# Saturation of phosphorus doping with phosphine pressure: an inverse problem

## Problem

Si$_{0.8}$Ge$_{0.2}$ layers are grown with phosphine at one temperature, composition and growth rate. $P$ is the PH$_3$ partial pressure at the surface, $C$ the phosphorus concentration in the layer. The values below are made for this exercise and rounded as data are.

| $i$ | $P_i$ (Pa) | $C_i$ (cm$^{-3}$) |
|---|---|---|
| 1 | 0.002 | 2.21 × 10¹⁹ |
| 2 | 0.01 | 3.92 × 10¹⁹ |
| 3 | 0.05 | 6.68 × 10¹⁹ |
| 4 | 0.2 | 8.53 × 10¹⁹ |
| 5 | 1 | 1.08 × 10²⁰ |

- Each $C_i$ has an independent relative error $\varepsilon_i$ with mean zero and standard deviation $s=$ 3 %, rounding included. Pressures are taken as error-free.
- Surface site density, assumed: $n_s=$ 6.5 × 10¹⁴ cm$^{-2}$.

**Find** the segregation length $D$, the pressure $P_0$ of half saturation, and their standard errors.

## Model

Premises:

1. Phosphorus occupies a fraction $\theta$ of the sites, at random. The other sites are vacant; hydrogen coverage is left out.
2. One PH$_3$ molecule needs two adjacent vacant sites and leaves one P atom. Gain per site: $r_aP(1-\theta)^2$.
3. Phosphorus leaves as P$_2$. Loss of P atoms per site: $r_d\theta^2$, with the two atoms per molecule counted in $r_d$.
4. The segregation length is the surface density of phosphorus divided by its concentration in the layer, $D=n_s\theta/C$. It is the same for all layers.
5. With growth rate $G$, the flux $GC$ into the layer is left out of the surface balance. This requires $GC\ll n_sr_d\theta^2$, or, with premise 4, $G/D\ll r_d\theta$. The condition is strictest at the lowest pressure, where $\theta$ is smallest.

Steady state:

$$r_aP(1-\theta)^2=r_d\theta^2 .$$

Both $\theta$ and $1-\theta$ are positive, so the positive root is taken:

$$\frac{\theta}{1-\theta}=u,\qquad u=\sqrt{\frac{P}{P_0}},\qquad P_0=\frac{r_d}{r_a}.$$

Hence

$$C=C_s\,\frac{u}{1+u},\qquad C_s=\frac{n_s}{D}.$$

- $P\ll P_0$: $C\approx C_s\sqrt{P/P_0}$.
- $P=P_0$: $C=C_s/2$.
- $P\gg P_0$: $C\to C_s$.

The doping data fix $C_s$ and $P_0$. Since $n_s$ and $D$ enter as a ratio, $D$ follows once $n_s$ is set.

## Inversion

Take the reciprocal, with $x=\sqrt{P_r/P}$ and reference pressure $P_r=$ 1 Pa:

$$\frac1C=a+bx,\qquad a=\frac1{C_s},\qquad b=a\sqrt{\frac{P_0}{P_r}} .$$

The errors are relative, so the relative deviations from the model are minimised:

$$Q=\sum_i r_i^2,\qquad r_i=\frac{C_i}{C_{\rm model}(P_i)}-1=C_i(a+bx_i)-1 .$$

$r_i$ is linear in $a$ and $b$. Define

$$A_k=\sum_i C_i^2x_i^k,\qquad B_k=\sum_i C_ix_i^k .$$

Setting $\partial Q/\partial a=\partial Q/\partial b=0$ gives

$$A_0a+A_1b=B_0,\qquad A_1a+A_2b=B_1,$$

$$a=\frac{A_2B_0-A_1B_1}{A_0A_2-A_1^2},\qquad b=\frac{A_0B_1-A_1B_0}{A_0A_2-A_1^2}.$$

The parameters follow:

$$C_s=\frac1a,\qquad D=n_sa,\qquad P_0=P_r\left(\frac ba\right)^2 .$$

Values:

- $C_s=$ 1.31 × 10²⁰ cm$^{-3}$
- $D=$ 49.7 nm
- $P_0=$ 0.0502 Pa

## How the data errors carry through

Let the fit shift the parameters from their true values by

$$\alpha=\delta\ln C_s,\qquad \beta=\delta\ln P_0 .$$

From $\ln C=\ln C_s+\ln u-\ln(1+u)$ and $\partial\ln u/\partial\ln P_0=-\tfrac12$,

$$\frac{\partial\ln C}{\partial\ln C_s}=1,\qquad \frac{\partial\ln C}{\partial\ln P_0}=-h,\qquad h=\frac1{2(1+u)} .$$

To first order in the errors,

$$r_i=\varepsilon_i-\alpha+h_i\beta .$$

Minimising $\sum r_i^2$ is now a straight-line regression of $\varepsilon_i$ on $h_i$. With $N$ data, means marked by a bar, and $S=\sum_i(h_i-\bar h)^2$:

$$\beta=-\frac1S\sum_i(h_i-\bar h)\,\varepsilon_i,\qquad \alpha=\bar\varepsilon+\bar h\beta .$$

The errors are independent and $\sum_i(h_i-\bar h)=0$, so $\bar\varepsilon$ and $\beta$ are uncorrelated. Therefore

$$\sigma_{\ln P_0}=\frac{s}{\sqrt S},\qquad \sigma_{\ln D}=\sigma_{\ln C_s}=s\sqrt{\frac1N+\frac{\bar h^2}{S}} .$$

The second formula uses $\delta\ln D=-\alpha$ at fixed $n_s$. The $h_i$ are evaluated at the fitted parameters:

| $i$ | $u_i$ | $h_i$ | $r_i$ (%) |
|---|---|---|---|
| 1 | 0.200 | 0.417 | 1.5 |
| 2 | 0.446 | 0.346 | −2.9 |
| 3 | 0.998 | 0.250 | 2.2 |
| 4 | 2.00 | 0.167 | −2.1 |
| 5 | 4.46 | 0.0915 | 1.0 |

Here $\bar h=$ 0.254 and $S=$ 0.0689. The relative standard errors are 3.2 % for $D$ and 11 % for $P_0$.

**Answer**

- $D=$ 49.7 ± 1.6 nm
- $P_0=$ 0.0502 ± 0.0057 Pa

**Scatter.** With two fitted parameters, the expected value of $Q/s^2$ is $N-2=3$ to first order. The data give 2.37, which is below 3: the scatter doesn't exceed the average expected from the stated errors.

Do the data reach the square-root law or saturation? The fitted $C(P)$ is plotted with the five data and both limits, for $C_s=$ 1.31 × 10²⁰ cm$^{-3}$ and $P_0=$ 0.0502 Pa. All five points lie below both limits, in the gradual bend around $P_0$, where the limits cross and the model gives half of $C_s$.

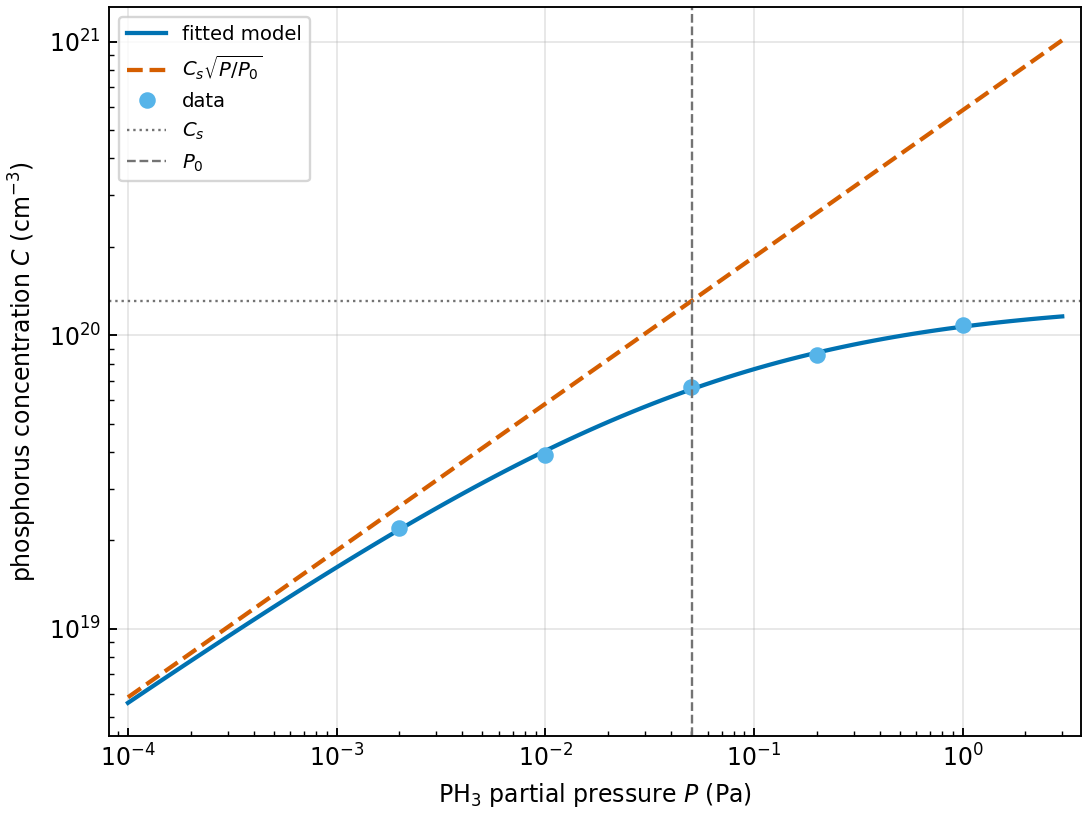

## Consequences

**Choice of pressures.** $0<h<\tfrac12$, so $(h_i-\tfrac14)^2<\tfrac1{16}$. The mean minimises the sum of squared distances, hence $S<N/16$ and

$$\sigma_{\ln P_0}>\frac{4s}{\sqrt N} .$$

For five layers with the stated $s$ the bound is 5.4 %, whatever the pressures. To approach it, about half the layers need $P\ll P_0$ and half $P\gg P_0$.

**Common scale errors.**

- All $C_i$ multiplied by $f$: $a$ and $b$ are divided by $f$. $D$ is divided by $f$; $P_0$ stays.
- All $P_i$ multiplied by $f$: $b$ is multiplied by $\sqrt f$. $P_0$ is multiplied by $f$; $D$ stays.
- $n_s$ multiplied by $f$: $D$ is multiplied by $f$; $P_0$ stays. An independent relative standard error $s_n$ of $n_s$ adds $s_n^2$ to $\sigma_{\ln D}^2$.

**Predicted doping.** At a new pressure, $\delta\ln C=\alpha-h\beta=\bar\varepsilon-(h-\bar h)\beta$, so

$$\sigma_{\ln C}=s\sqrt{\frac1N+\frac{(h-\bar h)^2}{S}} .$$

The correlation of the two parameter errors is contained in this expression. At $P=$ 0.1 Pa the model gives $C=$ 7.66 × 10¹⁹ cm$^{-3}$ with a relative standard error of 1.4 %.